# How do I get bond-orbital parameters, with error bars, from σ-band energies of AlB₂?

**Question.** I have σ-band energies for AlB₂, all below the Fermi level, which is the zero of energy. The numbers are made for this exercise and rounded as the output of a band calculation would be.

| State | Energy (eV) |
|---|---|
| Γ, upper doublet, $E_1$ | −1.74 |
| K, doublet, $E_2$ | −7.66 |
| Γ, lowest singlet, $E_3$ | −13.52 |
| A, upper doublet, $E_4$ | −1.25 |

Each energy has an independent standard error $\sigma$ = 0.05 eV.

I also froze in an E₂g bond-stretching displacement. The two boron sublattices move by $+u$ and $-u$ along one bond, "bond 1", which lengthens for $u>0$. The upper Γ doublet then splits. Let $S$ be the energy of the state even under the reflection that exchanges bonds 2 and 3, minus that of the odd state:

| $u$ (Å) | $S$ (eV) |
|---|---|
| 0.06 | 0.98 |
| -0.06 | −0.93 |

Each $S$ has an independent standard error $\sigma_S$ = 0.02 eV, and $u$ has none. For the in-plane lattice constant I use an assumed value, $a$ = 3.0 Å.

Which small model do these data determine, how large are its parameters, and how do the errors carry through? What would σ holes look like in it?

---

**Answer.**

## The model

Put one bonding orbital, built from two sp² hybrids, on each B–B bond. There are three per cell, and their centres form a kagome lattice. The premises are:

- The orbitals are orthonormal, with energy $\varepsilon_b$.
- Two bonds that share an atom are coupled by $-t$.
- Each bond is coupled by $-t_z$ to the bonds directly above and below it, at distance $c$.
- All other couplings are dropped.

Let $\mathbf a_1+\mathbf a_2+\mathbf a_3=0$ be the three shortest in-plane lattice vectors at 120° to one another, and $c_i=\cos(\mathbf k\cdot\mathbf a_i/2)$. Then

$$H=(\varepsilon_b-2t_z\cos k_zc)\,I-tA,\qquad A=2\begin{pmatrix}0&c_3&c_2\\c_3&0&c_1\\c_2&c_1&0\end{pmatrix}.$$

Because the three phases sum to zero, $c_1^2+c_2^2+c_3^2=1+2c_1c_2c_3$. The characteristic polynomial therefore factorises:

$$\det(\lambda I-A)=(\lambda+2)\left[(\lambda-1)^2-|f|^2\right],\qquad |f|^2=3+2\sum_i\cos\mathbf k\cdot\mathbf a_i .$$

Here $f$ is the honeycomb structure factor. With $\varepsilon(k_z)=\varepsilon_b-2t_z\cos k_zc$, the bands are

$$E=\varepsilon(k_z)+2t,\qquad E=\varepsilon(k_z)-t\pm t|f|.$$

The first is flat in the plane. On the line Γ–A, $|f|=3$, so the upper dispersive band touches it and forms the doublet, which has E₂g symmetry at Γ. At K, $|f|=0$.

## Inverting the band energies

The four data are linear in the three unknowns:

$$\begin{aligned}E_1&=\varepsilon_b-2t_z+2t, & E_2&=\varepsilon_b-2t_z-t,\\ E_3&=\varepsilon_b-2t_z-4t, & E_4&=\varepsilon_b+2t_z+2t.\end{aligned}$$

The first three levels are equally spaced, which gives a test before any fit: $r=E_1-2E_2+E_3$ should vanish, with standard error $\sqrt6\,\sigma$. The data give $r$ = 0.06 eV against a standard error of 0.12 eV, so they are compatible with the model.

Least squares with equal weights gives

$$t=\frac{E_1-E_3}{6},\qquad \varepsilon_b=\frac{E_4}{2}+\frac{E_1}{12}+\frac{E_2}{6}+\frac{E_3}{4},$$

$$t_z=\frac{E_4-\hat E_1}{4},\qquad \hat E_1=\frac{5E_1+2E_2-E_3}{6},$$

where $\hat E_1$ is the fitted energy of the Γ doublet. For independent errors, the variance of a linear combination is $\sigma^2$ times the sum of its squared coefficients. Hence

$$\sigma_t=\frac{\sigma}{3\sqrt2},\qquad \sigma_{\varepsilon_b}=\frac{5\sigma}{6\sqrt2},\qquad \sigma_{t_z}=\frac{\sigma}{4}\sqrt{\frac{11}{6}} .$$

| Parameter | Value (eV) | Standard error (eV) |
|---|---|---|
| $\varepsilon_b$ | -5.427 | 0.029 |
| $t$ | 1.963 | 0.012 |
| $t_z$ | 0.125 | 0.017 |

The sign of $t$ follows from the data: the doublet lies above the singlet at Γ, so $t>0$. Likewise $t_z>0$, because A lies above the fitted Γ doublet.

The wavevector $\mathbf k$ runs from A through Γ and K to M in the plot of the three model bands, with $\varepsilon_b$ = -5.427 eV, $t$ = 1.963 eV and $t_z$ = 0.125 eV held fixed; the points are the four given energies. The flat band and the upper dispersive band coincide from A to Γ and separate in the plane, while the two dispersive bands meet at K. All three bands stay below the Fermi level along this path.

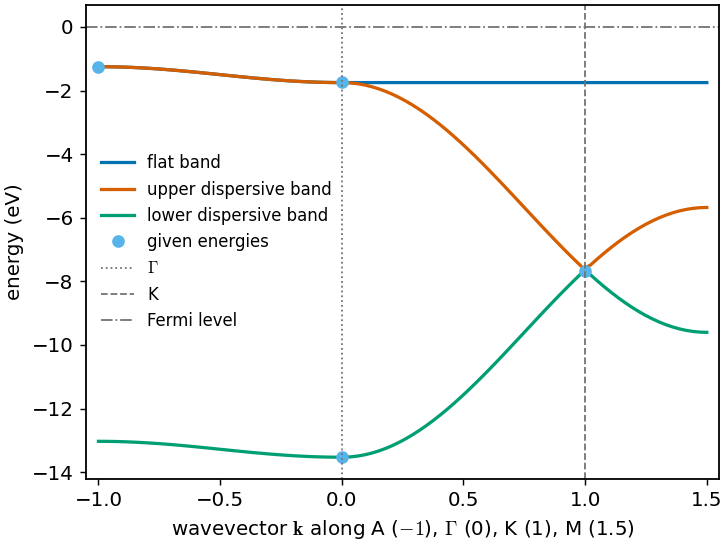

## Inverting the splitting

To first order in $u$, bond 1 lengthens by $2u$, and bonds 2 and 3 each shorten by $u$. Let a bond orbital's energy change by $g$ times this change of length, with $t$ and $t_z$ fixed. With $v=gu$, the perturbation is $\mathrm{diag}(2v,-v,-v)$.

At Γ, the odd state $(0,1,-1)/\sqrt2$ shifts by $-v$. The even state $(2,-1,-1)/\sqrt6$ shifts by $+v$ and also couples to the singlet $(1,1,1)/\sqrt3$, which lies $6t$ lower, with matrix element $\sqrt2\,v$. Diagonalising this two-state block gives

$$S=-3t+\frac{3v}{2}+\sqrt{9t^2+3tv+\frac{9v^2}{4}}=2v+\frac{v^2}{3t}+\dots$$

The splitting is linear in $u$ at leading order. The quadratic term makes $|S|$ differ between the two signs of $u$. Isolating the root and squaring cancels the $v^2$ terms, so $v$ follows in closed form:

$$v(S)=\frac{S(S+6t)}{3(S+4t)} .$$

Write $S_\pm$ for the splittings at $\pm u$. Separately they give $g$ = 7.86 and 8.10 eV/Å. Their mean is

$$g=\frac{v(S_+)-v(S_-)}{2u}.$$

For its error, the derivatives are

$$p=\frac{\partial v}{\partial S}=\frac13\left[1+\frac{8t^2}{(S+4t)^2}\right],\qquad w=\frac{\partial v}{\partial t}=\frac{2S^2}{3(S+4t)^2}.$$

With the splittings independent of the band energies, first-order propagation gives

$$\sigma_g^2=\frac{(p_+^2+p_-^2)\,\sigma_S^2+(w_+-w_-)^2\sigma_t^2}{4u^2}.$$

The result is **$g$ = 7.98 ± 0.12 eV/Å**. The uncertainty of $t$ alone would contribute less than a hundredth of $\sigma_g$, because $w_+$ and $w_-$ enter with opposite signs.

The difference between the two separate values is 0.23 eV/Å. In its error the $w$'s add, and the factor $4u^2$ becomes $u^2$, which gives 0.24 eV/Å. The two signs of displacement therefore agree within one standard error.

## What σ holes would look like

The highest σ energy in the model is the doublet at A, at −1.25 ± 0.05 eV. It lies below the Fermi level, so there are no σ holes at zero temperature. With the bands held rigid, the Fermi level would have to fall by 1.25 eV to reach them.

Near the Γ–A line, $|f|\simeq3-a^2k^2/4$, where $k$ is the in-plane distance from the line. The dispersive band thus has a hole mass

$$m=\frac{2\hbar^2}{ta^2},\qquad \frac{\sigma_m}{m}=\frac{\sigma_t}{t}.$$

With the assumed $a$ taken as free of error, $m$ = 0.862 ± 0.005 free-electron masses.

At fixed $k_z$, a depth $\delta$ below the band edge encloses $k^2=2m\delta/\hbar^2$. Counting both spins, this is $k^2/(2\pi)$ states per area. The density of states therefore starts with a step $m/(\pi\hbar^2)$ per layer. Multiplying by the cell area $\sqrt3a^2/2$ gives

$$D=\frac{\sqrt3}{\pi t},$$

or 0.281 ± 0.002 states per eV and cell. The lattice constant has cancelled.

This step belongs to the dispersive band. The flat band adds two states per cell, counting spin, all of them between the Γ and A edges. Those edges are $4t_z$ = 0.50 ± 0.07 eV apart, and averaging over $k_z$ spreads the onset of the step over the same interval.